# Why does Raman relaxation of a Kramers ion go as $T^9$, and when does it go as $T^5$?

## Question

I want to understand the two-phonon (Raman) contribution to the spin–lattice relaxation rate $1/T_1$ of an ion with an odd number of electrons, say Yb³⁺ in an oxide crystal. Suppose its first excited doublet lies at an energy $\Delta$ of several hundred cm⁻¹. When I count powers of the phonon frequency, I get $\omega^2$ from each of the two densities of states, $\omega$ from each of the two squared strain amplitudes, and one more from the integration. With a constant energy denominator $\Delta$, that makes $T^7/\Delta^2$. Yet the law for Kramers ions is supposed to be $T^9/\Delta^4$, "because of time reversal", and $T^5$ (the Orbach–Blume law) when $\Delta\ll k_BT$.

What is the smallest model in which I can watch the two extra powers appear, with every factor in place? And will my ion cross over from $T^9$ to $T^5$ if I warm it up?

## Answer

Four levels and two phonon modes suffice. The ion can absorb one phonon and then emit the other, or emit first and absorb afterwards. Time reversal gives these two orderings opposite numerators, so for phonons of energy $E=\hbar\omega$ your constant denominator is replaced by

$$D(E)=\frac1{\Delta-E}-\frac1{\Delta+E}=\frac{2E}{\Delta^2-E^2}.\tag{1}$$

The limit $E\ll\Delta$ of this function gives $T^9$, and the limit $E\gg\Delta$ gives $T^5$.

### 1. The model

Take two Kramers doublets, $g$ at energy zero and $e$ at energy $\Delta$, with the basis ordered as $g{\uparrow},\,g{\downarrow},\,e{\uparrow},\,e{\downarrow}$. Pauli matrices $\tau$ act on the label $(g,e)$ and Pauli matrices $\sigma$ on $(\uparrow,\downarrow)$. The arrows denote the partners that a weak magnetic field would select, and all amplitudes and rates are taken in the limit of zero Zeeman energy. Time reversal is $\Theta=-i\sigma_yK$, with $K$ complex conjugation, so that

$$\Theta\lvert\uparrow\rangle=\lvert\downarrow\rangle,\qquad\Theta\lvert\downarrow\rangle=-\lvert\uparrow\rangle,\qquad\Theta^2=-1.$$

A strain is even under time reversal, so the ion operator that multiplies it must be Hermitian and time-even. Now $\Theta$ reverses all three $\sigma$ matrices and the imaginary matrix $\tau_y$, and leaves $\tau_x$ and $\tau_z$ unchanged. The allowed operators that connect $g$ with $e$ are therefore the real combinations of $\tau_x$, $\tau_y\sigma_x$, $\tau_y\sigma_y$ and $\tau_y\sigma_z$. Keep two of them:

$$V_1=\tau_x=\begin{pmatrix}0&0&1&0\\0&0&0&1\\1&0&0&0\\0&1&0&0\end{pmatrix},\qquad V_2=\tau_y\sigma_y=\begin{pmatrix}0&0&0&-1\\0&0&1&0\\0&1&0&0\\-1&0&0&0\end{pmatrix}.$$

Couple each to its own oscillator of energy $E>0$:

$$H=\Delta P_e+E\,(a_1^\dagger a_1+a_2^\dagger a_2)+\lambda\left[V_1(a_1+a_1^\dagger)+V_2(a_2+a_2^\dagger)\right].\tag{2}$$

Here $P_e$ projects on the upper doublet, and the coupling energy $\lambda$ is treated as a perturbation at fixed $E\ne\Delta$.

### 2. The two orderings

Start in $\lvert g{\uparrow};n_1,n_2\rangle$, where $n_1$ and $n_2$ are phonon numbers. The state $\lvert g{\downarrow};n_1-1,n_2+1\rangle$ has the same unperturbed energy, with the spin flipped and one phonon moved from mode 1 to mode 2. Two paths reach it in second order:

| Ordering | Intermediate state | Product of ion matrix elements | Initial minus intermediate energy |
|---|---|---|---|
| absorb, then emit | $\lvert e{\uparrow};n_1-1,n_2\rangle$ | $+1$ | $-(\Delta-E)$ |
| emit, then absorb | $\lvert e{\downarrow};n_1,n_2+1\rangle$ | $-1$ | $-(\Delta+E)$ |

Both paths carry the oscillator factor $\sqrt{n_1(n_2+1)}$. Their sum is

$$M=-\lambda^2\sqrt{n_1(n_2+1)}\;D(E).\tag{3}$$

For $E\ll\Delta$ the denominators are nearly equal and the numerators are opposite. The terms in $1/\Delta$ drop out, leaving $D\simeq2E/\Delta^2$. This is the Van Vleck cancellation. For $E>\Delta$ the denominators have opposite signs as well, so the paths reinforce each other, and $D\simeq-2/E$ for $E\gg\Delta$. The same two steps starting from $e{\uparrow}$ give the amplitude $-M$ for a flip within the upper doublet.

To isolate the role of time reversal, replace $V_2$ by the time-odd matrix $\tau_x\sigma_x$, which is $V_2$ with its minus signs removed. Both numerators are then $+1$, and $D$ is replaced by

$$\frac1{\Delta-E}+\frac1{\Delta+E}=\frac{2\Delta}{\Delta^2-E^2}.\tag{4}$$

At small $E$ this tends to the constant $2/\Delta$. Your power counting thus describes a coupling that time reversal forbids for a strain.

### 3. The same amplitude as a level splitting

The amplitude can be checked against the eigenvalues of (2). The matrix $\sigma_y$ commutes with $H$, so replace it by its eigenvalue $s=\pm1$ and introduce the circular modes

$$A=\frac{a_1+is\,a_2}{\sqrt2},\qquad B=\frac{a_1-is\,a_2}{\sqrt2}.$$

With $N_A=A^\dagger A$ and $N_B=B^\dagger B$, the Hamiltonian for either $s$ becomes

$$H=\Delta P_e+E(N_A+N_B)+\sqrt2\,\lambda\left[\lvert e\rangle\langle g\rvert\,(A+B^\dagger)+\lvert g\rangle\langle e\rvert\,(A^\dagger+B)\right].$$

The ion goes up by absorbing an $A$ phonon or by emitting a $B$ phonon, so $N_A-N_B+P_e$ is conserved. Label the states in this section by $N_A,N_B$. The two one-phonon states of the lower doublet then belong to separate chains, in which $H$ links neighbours:

$$\lvert e;0,0\rangle\leftrightarrow\lvert g;1,0\rangle\leftrightarrow\lvert e;1,1\rangle\leftrightarrow\lvert g;2,1\rangle\leftrightarrow\cdots$$

$$\lvert g;0,1\rangle\leftrightarrow\lvert e;0,2\rangle\leftrightarrow\lvert g;1,2\rangle\leftrightarrow\lvert e;1,3\rangle\leftrightarrow\cdots$$

The state $\lvert g;1,0\rangle$ has two links of strength $\sqrt2\lambda$, and $\lvert g;0,1\rangle$ has one of strength $2\lambda$. To order $\lambda^2$ their energies are

$$\varepsilon_A=E-\frac{2\lambda^2}{\Delta-E}-\frac{2\lambda^2}{\Delta+E},\qquad\varepsilon_B=E-\frac{4\lambda^2}{\Delta+E},$$

and hence

$$\varepsilon_B-\varepsilon_A=2\lambda^2D(E).\tag{5}$$

A phonon in mode 1 is created by $(A^\dagger+B^\dagger)/\sqrt2$. After half a beat period this combination has turned, up to a phase, into $(A^\dagger-B^\dagger)/\sqrt2=-is\,a_2^\dagger$. The factor $s$ stands for $\sigma_y$, which flips the spin. To leading order the flip probability is therefore $\sin^2(\lambda^2Dt/\hbar)$, as (3) requires for $n_1=1$, $n_2=0$.

For a numerical comparison, assume $\lambda/\Delta$ = 0.01, keep ten states of each chain and diagonalise:

| $E/\Delta$ | $(\varepsilon_B-\varepsilon_A)\Delta/2\lambda^2$, numerical | $\Delta\,D(E)$ from (1) | Limiting form |
|---|---|---|---|
| 0.05 | 0.1001 | 0.1003 | $2E/\Delta$ = 0.100 |
| 0.1 | 0.2018 | 0.2020 | $2E/\Delta$ = 0.200 |
| 0.5 | 1.331 | 1.333 | $2E/\Delta$ = 1 |
| 2 | −1.333 | −1.333 | $-2\Delta/E$ = −1 |
| 10 | −0.2020 | −0.2020 | $-2\Delta/E$ = −0.200 |

The diagonalisation agrees with the closed form within 1 per cent in every row, including the change of sign between $E<\Delta$ and $E>\Delta$.

### 4. From two modes to a relaxation rate

Replace each oscillator by an isotropic acoustic branch with $\omega=vk$. Give both branches the same speed $v$ and the same cutoff energy $E_D$, in a crystal of density $\rho$ and volume $\Omega$. Define the coupling energy $G$ by writing the interaction as $G(V_1u_1+V_2u_2)$, with the strains

$$u_j=\sum_{\mathbf k}\sqrt{\frac{\hbar\omega_k}{2\rho v^2\Omega}}\;(a_{j\mathbf k}+a_{j\mathbf k}^\dagger).$$

A mode of energy $E$ then has $\lambda^2=G^2E/(2\rho v^2\Omega)$, and each branch has $\Omega E^2\,dE/(2\pi^2\hbar^3v^3)$ modes in the interval $dE$. Their product is

$$\sum_{\mathbf k}\lambda_k^2\,\delta(E-\hbar\omega_k)=\eta E^3,\qquad\eta=\frac{G^2}{4\pi^2\rho v^5\hbar^3}.$$

Assume that the phonons stay in thermal equilibrium, with $n(E)=1/(e^{E/k_BT}-1)$, and that the coupling is weak, so that Fermi's golden rule applies. For now take $E_D<\Delta$, so that no single phonon can excite the ion.

Energy conservation makes the absorbed and emitted phonon energies equal. Squaring (3) and summing over both phonons gives the flip rate

$$W=2\cdot\frac{2\pi}{\hbar}\int_0^{E_D}(\eta E^3)^2\,D(E)^2\,n(n+1)\,dE.$$

The leading 2 counts scattering from branch 1 to branch 2 and from 2 to 1. Scattering within one branch does not flip the spin, because $V_jP_eV_j$ is the unit matrix on the lower doublet. The reverse flip has the same rate $W$, so the population difference $p_{g\uparrow}-p_{g\downarrow}$ decays at $1/T_1=2W$:

$$\boxed{\;\frac1{T_1}=\frac{32\pi\eta^2}{\hbar}\int_0^{E_D}\frac{E^8\,n(n+1)}{(\Delta^2-E^2)^2}\,dE\;}\tag{6}$$

Each $V_j$ interchanges $g$ and $e$, so a two-phonon process ends in the doublet where it began. Both doublets have the same $|M|$. At order $G^4$, equation (6) therefore holds whatever the population of the upper doublet.

The limits of (6) involve one family of integrals. Expanding $e^x/(e^x-1)^2=\sum_{l\ge1}l\,e^{-lx}$ and integrating term by term gives, for $p>1$,

$$J_p=\int_0^\infty\frac{x^pe^x}{(e^x-1)^2}\,dx=p!\,\zeta(p).$$

In particular $J_4=4\pi^4/15$ = 25.98 and $J_8=8!\,\zeta(8)=64\pi^8/15$ = 40484. The ratios needed below are $J_8/J_6=28\pi^2/5$ and $J_{10}/J_8=100\pi^2/11$.

### 5. The $T^9$ law

Let $k_BT\ll E_D<\Delta$. In (6), expand

$$\frac1{(\Delta^2-E^2)^2}=\frac1{\Delta^4}\left(1+\frac{2E^2}{\Delta^2}+\cdots\right),$$

put $x=E/k_BT$, and extend the upper limit to infinity in each term. The resulting asymptotic series is

$$\frac1{T_1}=\frac{2J_8\,G^4}{\pi^3\rho^2v^{10}\hbar^7}\,\frac{(k_BT)^9}{\Delta^4}\left[1+\frac{200\pi^2}{11}\left(\frac{k_BT}{\Delta}\right)^2+\cdots\right].\tag{7}$$

The two extra powers of $T$ come from the factor $E^2$ in $D^2$. The weight $x^8e^x/(e^x-1)^2$ peaks at $x$ = 7.99, so the phonons that matter have energies near $8k_BT$, and it is this energy that has to be small compared with $E_D$ and $\Delta$.

With the time-odd amplitude (4), the same steps give $(32\pi\eta^2/\hbar)\,J_6(k_BT)^7/\Delta^2$. Dividing the leading term of (7) by this shows that time reversal reduces the rate by the factor $(28\pi^2/5)(k_BT/\Delta)^2$.

For numbers, take a model ion in a model oxide, with energies quoted as wavenumbers. The assumed parameters are $\Delta$ = 500 cm⁻¹, $E_D$ = 300 cm⁻¹, $G$ = 500 cm⁻¹, $\rho$ = 5000 kg/m³ and $v$ = 4000 m/s. They give $\eta^{-1/2}$ = 2470 cm⁻¹. The rates below belong to this model.

The last column of the table is the local exponent $d\ln(1/T_1)/d\ln T$. Since $d\ln[n(n+1)]/d\ln T=x\coth(x/2)$, it equals the mean of $x\coth(x/2)$ weighted with the integrand of (6).

| $T$ (K) | $1/T_1$ from (6), in s⁻¹ | Ratio to the leading term of (7) | Local exponent |
|---|---|---|---|
| 5 | 0.0247 | 1.009 | 9.02 |
| 10 | 13.0 | 1.036 | 9.07 |
| 20 | 7450 | 1.16 | 9.31 |
| 40 | 3.89 × 10⁶ | 1.18 | 8.04 |
| 160 | 3.92 × 10⁹ | 0.00456 | 2.87 |

At 5 K the bracket in (7), with the one correction shown, is 1.009, to be compared with the first ratio in the table. At 10 K the reduction factor due to time reversal is 0.0107.

Warming this ion does not produce a $T^5$ law. That law needs phonons with $E\gg\Delta$, and here every phonon has $E\le E_D<\Delta$. For $k_BT\gg E_D$ one has $n(n+1)\simeq(k_BT/E)^2$ throughout the band, so (6) goes as $T^2$. The local exponent passes through 5 between 40 K and 160 K on its way from 9 to 2.

The figure compares the local exponent of (6) for $\Delta$ = 500 cm⁻¹ with those for the time-odd amplitude (4) at the same $\Delta$ and for the case $\Delta=0$ treated next, all with $E_D$ = 300 cm⁻¹. The three curves start at 9, 7 and 5, and all fall towards 2 once the thermal phonons reach the cutoff. The model ion's exponent rises slightly above 9 and then drops through 5 without levelling off; only the curve for $\Delta=0$ has a plateau there.

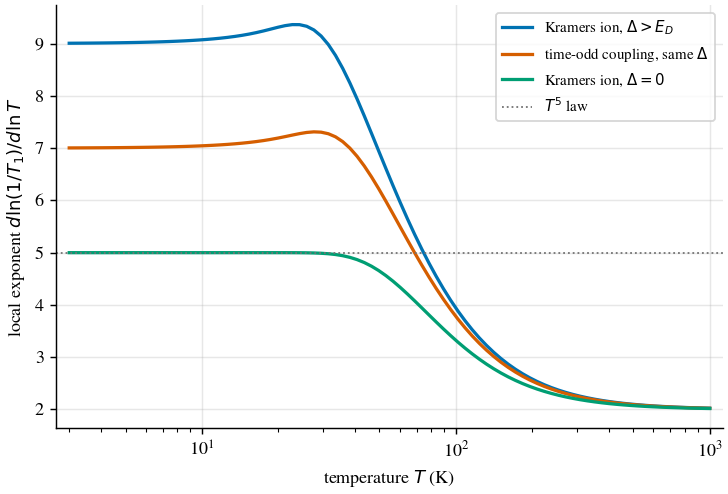

### 6. The $T^5$ law

Now move the upper doublet down and keep $k_BT\ll E_D$. First take $\Delta=0$. A one-phonon transition would then need $E=0$, where $\eta E^3n(E)$ vanishes. For every $E>0$ we have $D=-2/E$, so (6) converges and gives

$$\frac1{T_1}=\frac{32\pi\eta^2}{\hbar}\,J_4\,(k_BT)^5=\frac{8\pi}{15}\,\frac{G^4(k_BT)^5}{\rho^2v^{10}\hbar^7}.\tag{8}$$

This is the Orbach–Blume law. It has two powers of $T$ fewer than your estimate, because the energy denominator is now the phonon energy itself. With the same $G$, $\rho$, $v$ and $E_D$, it gives 6.88 × 10⁶ s⁻¹ at 20 K.

For $0<\Delta<E_D$ the integrand of (6) has a double pole at $E=\Delta$, where the premise $E\ne\Delta$ of the perturbation expansion is violated. Consider separately the phonons well above this resonance and those on it.

**Phonons above the resonance.** Put $\delta=\Delta/k_BT$ and let $E_D/k_BT\to\infty$. The contribution to (6) from $E>2\Delta$, divided by (8), is

$$R(\delta)=\frac1{J_4}\int_{2\delta}^\infty\frac{x^4}{(x^2-\delta^2)^2}\,\frac{x^4e^x}{(e^x-1)^2}\,dx.$$

On this range the first factor lies between 1 and $16/9$, and at fixed $x$ it tends to 1 as $\delta\to0$. By dominated convergence $R\to1$. For $\delta$ = 1, 0.3 and 0.1, the values of $R$ are 1.052, 1.017 and 1.002. These phonons therefore give the law (8) whenever $\Delta\ll k_BT\ll E_D$.

**Phonons on the resonance.** These make real transitions to the upper doublet, which is the Orbach process. By the one-phonon golden rule, each branch takes the ion out of either lower state at the rate $(2\pi/\hbar)\eta\Delta^3n(\Delta)$. Each upper state decays to $g{\uparrow}$ through one branch and to $g{\downarrow}$ through the other at equal rates, so the returning population carries no polarisation. This process makes $p_{g\uparrow}-p_{g\downarrow}$ decay at

$$\Gamma_O=\frac{4\pi}{\hbar}\,\eta\,\Delta^3n(\Delta)<\frac{4\pi}{\hbar}\,\eta\,\Delta^2k_BT.\tag{9}$$

The bound follows from $e^\delta-1>\delta$ and is approached for $\Delta\ll k_BT$. Comparing it with (8), the $T^5$ term exceeds $\Gamma_O$ if

$$\Delta<\Delta_*=\sqrt{8\eta J_4}\;(k_BT)^2.$$

At 20 K the model has $k_BT$ = 13.9 cm⁻¹ and $\Delta_*$ = 1.13 cm⁻¹. For an assumed splitting of 4 cm⁻¹, which lies between the two, $\Gamma_O$ is 10.8 times the rate (8). Thus $\Delta\ll k_BT$ fixes the form of the Raman term, while its dominance over the resonant process is a separate condition.

### 7. Comparison with the general statement

Take any ion with a time-even Hamiltonian and $\Theta^2=-1$. Let its ground level be one doublet, $\lvert a\rangle$ and $\lvert\bar a\rangle=\Theta\lvert a\rangle$, and let its excited levels have energies $\Delta_m$ and projectors $P_m$. Antiunitarity means $\langle\phi\vert\psi\rangle=\langle\Theta\psi\vert\Theta\phi\rangle$. For any linear operator $X$ it follows that

$$\langle\bar a\rvert X\lvert a\rangle=\langle X^\dagger\Theta a\vert a\rangle=\langle\Theta a\vert\Theta X^\dagger\Theta a\rangle=-\langle\bar a\rvert\,\Theta X^\dagger\Theta^{-1}\lvert a\rangle,\tag{10}$$

where the last step uses $\Theta^2=-1$.

If $X$ is Hermitian and time-even, the element equals its own negative and vanishes. Such an operator also has equal diagonal elements in $a$ and $\bar a$, so it is a multiple of the unit matrix on the doublet. Hence a coupling quadratic in the strain cannot flip the spin in first order, and the ground doublet contributes no flip as an intermediate level.

Next take $X=V_jP_mV_i$, with Hermitian time-even couplings $V_i$ and $V_j$. The projector is time-even too, so $\Theta X^\dagger\Theta^{-1}=V_iP_mV_j$, and (10) gives

$$C^{(m)}_{ji}\equiv\langle\bar a\rvert V_jP_mV_i\lvert a\rangle=-C^{(m)}_{ij}.$$

This is the relative minus sign of the two orderings, now for each excited level separately. It also gives $C^{(m)}_{ii}=0$. A second-order flip therefore needs a second doublet and two different coupling operators, so the four levels and two modes of (2) are the minimum.

Let branch $j$ couple through $V_j$ with the spectral weight $\eta_jE^3$ up to a common cutoff $E_D$, and take $E_D$ below all $\Delta_m$. The steps of section 4 then give

$$2W=\frac{16\pi}{\hbar}\sum_{i,j}\eta_i\eta_j\int_0^{E_D}E^8\,n(n+1)\left\lvert\sum_m\frac{C^{(m)}_{ji}}{\Delta_m^2-E^2}\right\rvert^2dE.\tag{11}$$

The model has one excited level, $\eta_1=\eta_2=\eta$ and $C_{21}=-C_{12}=1$, for which (11) reduces to (6).

For $k_BT\ll E_D$, equation (11) gives the $T^9$ law with the same integral $J_8$. The model's factor $2\eta^2/\Delta^4$ is replaced by $\sum_{i,j}\eta_i\eta_j\big\lvert\sum_mC^{(m)}_{ji}/\Delta_m^2\big\rvert^2$, provided this does not vanish. If instead the intermediate level is a single one with $\Delta_m\ll k_BT\ll E_D$, the phonons above its resonance give the $T^5$ law for the flip rate with the same $J_4$, and $2\eta^2$ is replaced by $\sum_{i,j}\eta_i\eta_j\big\lvert C^{(m)}_{ji}\big\rvert^2$. In both limits the ion's wavefunctions enter through the prefactor, while the exponents follow from the $E^3$ spectral weight and the antisymmetry of $C^{(m)}_{ji}$.